# An electron's way out

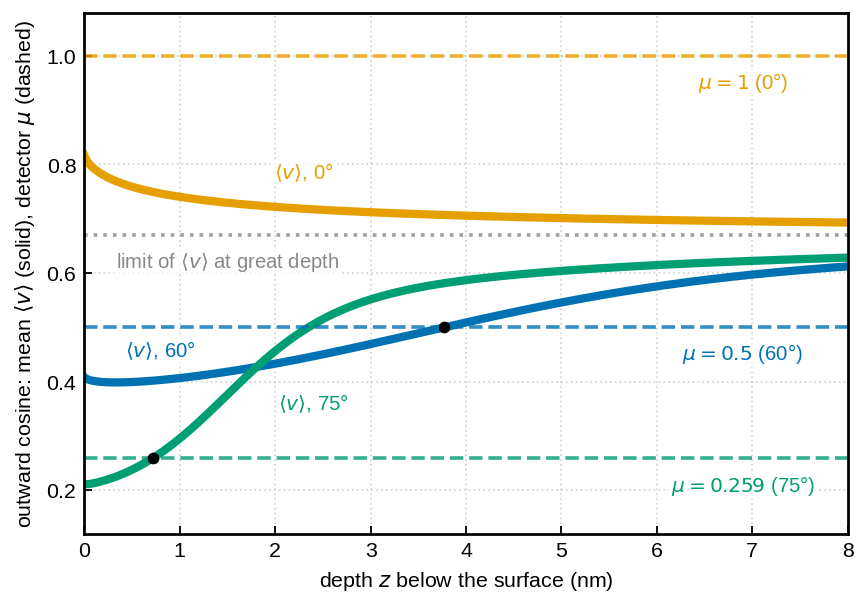

A photoelectron starts at depth $z$ in a model solid. An inelastic collision removes it from the measured peak; an elastic one sends it off in a random new direction. Starting directions are random too. Among the electrons that will reach the detector, $\langle v\rangle$ is the mean cosine between starting direction and outward normal. The detector sits at cosine $\mu$.

## Starting deep

**1. An electron starts 3 nm down and will be detected at 75°. Does it typically set out towards the detector?**

No, it starts more steeply upward. Above 3 nm, the solid green curve is about twice as high as the dashed green line. Such electrons gain about twice as much depth per unit path as a straight flight to the detector would. An elastic collision on the way then turns them to 75°.

**2. Between 1 and 3 nm, why does the green curve climb so much faster than the blue one?**

Compare straight flights from 2 nm. At 60° the path is $2/0.5=4$ nm; at 75° it is $2/0.259\approx7.7$ nm. Undeflected electrons therefore die out sooner with depth at 75°. Those left in the count are mostly electrons that rose by a steeper, shorter route and were deflected later, and they pull the mean up.

## Near the exit

**3. At the surface, theory for this random scattering gives $\langle v\rangle/\mu=\sqrt{1-\omega}$, where $\omega$ is the fraction of collisions that are elastic. How large is $\omega$?**

At the left edge, divide each solid curve's height by that of its dashed partner. All three colours give nearly the same ratio, about 0.82. Hence $\omega\approx1-0.82^2\approx0.33$: one collision in three is elastic. The ratio is below 1 because some detected electrons start inward and are turned back.

**4. A film covers a substrate that scatters in the same way. How thick must it be for the fraction of the bare substrate's signal left at 75° to match the straight-line estimate? Is the green curve's black dot the answer?**

The dot marks equal *rates* of loss. Per unit depth, the logarithm of the signal falls by $1/(\lambda_i\langle v\rangle)$, with $\lambda_i$ the inelastic mean free path; the straight-line estimate has $\mu$ in place of $\langle v\rangle$. Left of the dot the real loss is faster, so a deficit builds up. It has to be repaid on the right.

The fractions match when $1/\langle v\rangle$, averaged over the film, equals $1/0.259\approx3.86$. Try 1.4 nm. The green curve reads about 0.21 at the surface, 0.26 halfway and 0.36 at the bottom. Simpson's rule gives

$$\frac{1}{6}\left(\frac1{0.21}+\frac4{0.26}+\frac1{0.36}\right)\approx3.8,$$

which agrees within reading accuracy. The film must be about twice as thick as the dot is deep. Beyond that, a larger fraction gets through than in straight flight: at this grazing angle, elastic scattering makes thicker films more transparent.